BATH EXHAUSTION AND THE LOADING LAW: HOW AN HF TANK RESPONDS

Question
A closed tank of dilute HF etches thermal oxide in lots of 50 wafers, one lot after another. No HF is added. How do the etch rate at the end of service and the total depth etched change if
(a) each lot is halved,
(b) the starting HF concentration is doubled,
(c) the overall rate coefficient is doubled,
(d) the fresh bath is diluted with water to twice its volume?
Predict the sign first, then calculate the size. One change at a time; everything else stays fixed.

Premises and symbols
- Well-mixed liquid of constant volume V. Nothing leaves with the wafers or evaporates.
- c = total dissolved HF per volume of liquid; c₀ = its starting value.
- HF flux to the oxide = K c, with K constant. First order in c is a model assumption. K refers to the bulk concentration, so it covers transport and surface reaction together.
- A = oxide area in the tank, both faces of each wafer, edges left out.
- Reaction: SiO₂ + 6 HF → H₂SiF₆ + 2 H₂O. N = moles of HF consumed per volume of oxide = 6 ρ/M, with ρ the oxide density and M its molar mass.
- Lots are exchanged at once. t counts immersion time from the fresh bath. Oxide is present on all of A throughout.
- Total depth h = sum of the depths removed from successive lots.

The law
HF balance: V dc/dt = −K A c, so c = c₀ exp(−K A t/V).
Etch rate: r = K c/N = (K c₀/N) exp(−x), with x = K A t/V.
Integrate r from 0 to t:
h = h∞ (1 − exp(−x)), with h∞ = V c₀/(A N).
The same result as a budget: N A h = V (c₀ − c). Oxide removed equals HF spent, divided by N.
h∞ is the depth at which all HF is spent. It is reached in the limit of long t, and only if fresh oxide keeps arriving.

Base case
Given: wafer diameter 200 mm, oxide 500 nm thick on both faces, V = 0.03 m³, c₀ = 300 mol/m³, 60 lots of 3600 s each.
Assumed: K = 40 nm/s and ρ = 2.2 g/cm³. The numbers below therefore belong to this model tank.

A = 3.14 m²
N = 2.20 × 10⁵ mol/m³
V/(K A) = 2.39 × 10⁵ s
Total immersion time t = 2.16 × 10⁵ s, so x = 0.905
Starting rate = 0.0546 nm/s
End rate = 0.0221 nm/s
h = 7760 nm, out of h∞ = 1.30 × 10⁴ nm

The first lot loses 195 nm of oxide, the last lot 80.2 nm in the same time.
One film is thinner than h∞. A single lot left in the tank would clear before the HF ran out; the succession of lots is what makes h∞ the relevant limit.

(a) Half the wafers in each lot: A → A/2
Reasoning. Less area draws less HF, so c is higher at every t > 0. K is unchanged, so the end rate rises. The depth rises too, since the rate is higher throughout. It does not double: less HF has been spent in total, and this smaller amount is shared over half the area.
Calculation. x → x/2, and h∞ doubles.
End rate: factor exp(x/2) = 1.57.
Depth: factor 2 (1 − exp(−x/2))/(1 − exp(−x)) = 2/(1 + exp(−x/2)) = 1.22.
Doubling V at the same c₀ gives the same two factors, because A and V enter r and h through A/V alone.

(b) Twice the starting concentration: c₀ → 2 c₀
Reasoning. The balance is linear in c. Twice the HF is consumed twice as fast, so the fraction left at time t is the same. Rate and depth both double.
Calculation. x is unchanged, and h∞ doubles.
End rate: factor 2. Depth: factor 2.
The relative drop from first lot to last lot stays as it was. A stronger bath of this kind etches faster but does not hold its rate longer.

(c) Twice the rate coefficient: K doubled
Reasoning. HF is spent faster, so less is left at time t. By the budget, the depth is larger. The limit h∞ contains no K, so it does not move. For the rate, two effects compete: K is doubled, but c is lower. Early on the doubled K wins; late in service the lost HF wins. The extra loss factor is exp(−x), so the balance tips at exp(−x) = 1/2, that is x = ln 2 = 0.693. The base case lies beyond this point, so the end rate falls.
Calculation. x → 2x.
End rate: factor 2 exp(−x) = 0.809.
Depth: factor (1 − exp(−2x))/(1 − exp(−x)) = 1 + exp(−x) = 1.40.
The change of sign comes at t = (ln 2) V/(K A) = 1.65 × 10⁵ s, with K the original coefficient.

(d) Water added to the fresh bath: V doubled, c₀ halved
Reasoning. The amount of HF, V c₀, is unchanged, so h∞ is unchanged. The flux at the start is halved, and the same stock is spent more slowly. More HF is left at time t, so the depth is smaller. The rate starts at half its former value but decays more slowly. It catches up when exp(x/2) = 2, that is x = 2 ln 2 = 1.39. The base case has not reached this point, so the end rate is still lower.
Calculation. x → x/2.
End rate: factor exp(x/2)/2 = 0.786.
Depth: factor 1/(1 + exp(−x/2)) = 0.611.

The reversals of the rate comparison in (c) and (d) appear as crossings with the base curve when the etch rate is plotted against immersion time, here for lots of 50 wafers and base values V = 0.03 m³, c₀ = 300 mol/m³ and K = 40 nm/s. With K doubled, the rate falls below the base curve at 1.65 × 10⁵ s, before the end of service at 2.16 × 10⁵ s. The diluted bath overtakes the base case only at 3.31 × 10⁵ s, after the end of service.

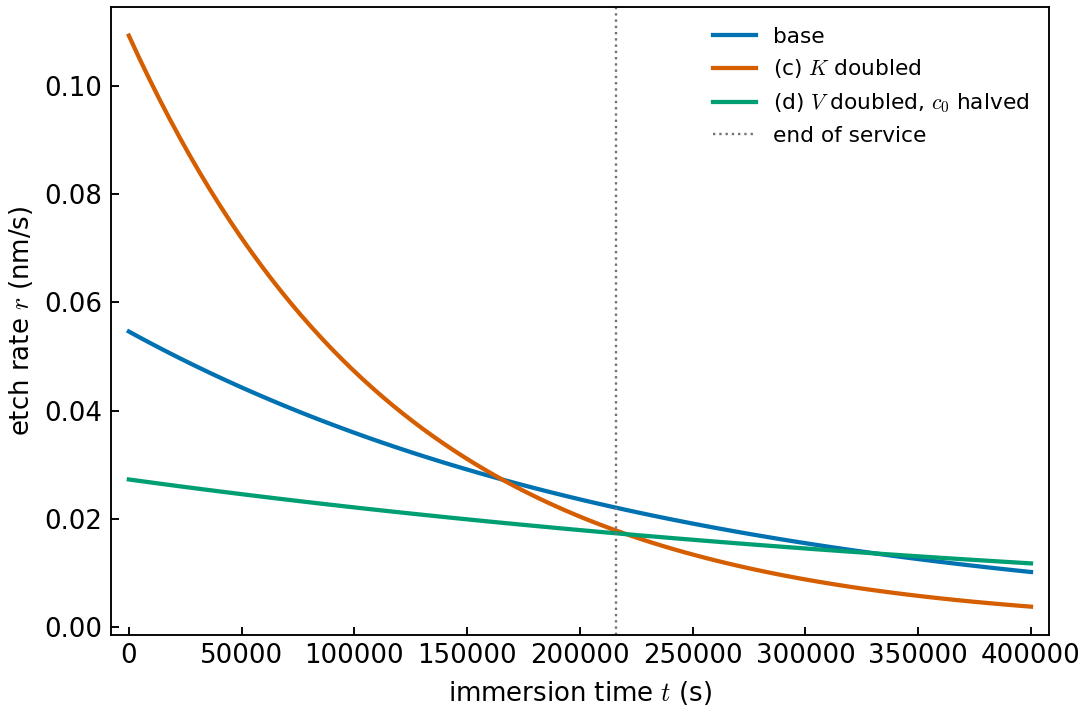

Results together
Case | end rate (nm/s) | total depth (nm) | limit h∞ (nm)
Base | 0.0221 | 7760 | 1.30 × 10⁴
(a) A/2 | 0.0347 | 9490 | 2.61 × 10⁴
(b) 2 c₀ | 0.0442 | 1.55 × 10⁴ | 2.61 × 10⁴
(c) K doubled | 0.0179 | 1.09 × 10⁴ | 1.30 × 10⁴
(d) V doubled, c₀ halved | 0.0174 | 4750 | 1.30 × 10⁴

Check on the premise of oxide everywhere: the rate is highest at the start, and the highest starting rate among the cases is twice the base value. At that rate one lot loses at most 393 nm, less than the film thickness. No lot clears.

What sets the size of the response
The depth factors depend on x alone:

Change | x → 0 (fresh bath) | x → ∞ (spent bath)
(a) A/2 | 1 | 2
(b) 2 c₀ | 2 | 2
(c) K doubled | 2 | 1
(d) V doubled, c₀ halved | 1/2 | 1

In a fresh bath the depth is K c₀ t/N to first order in x: kinetics decides, and the wafer count drops out. In a spent bath the depth is V c₀/(A N): the HF stock per area decides, and K drops out. At x = 0.905 the tank lies between the two limits, so both the load and the kinetics change the depth.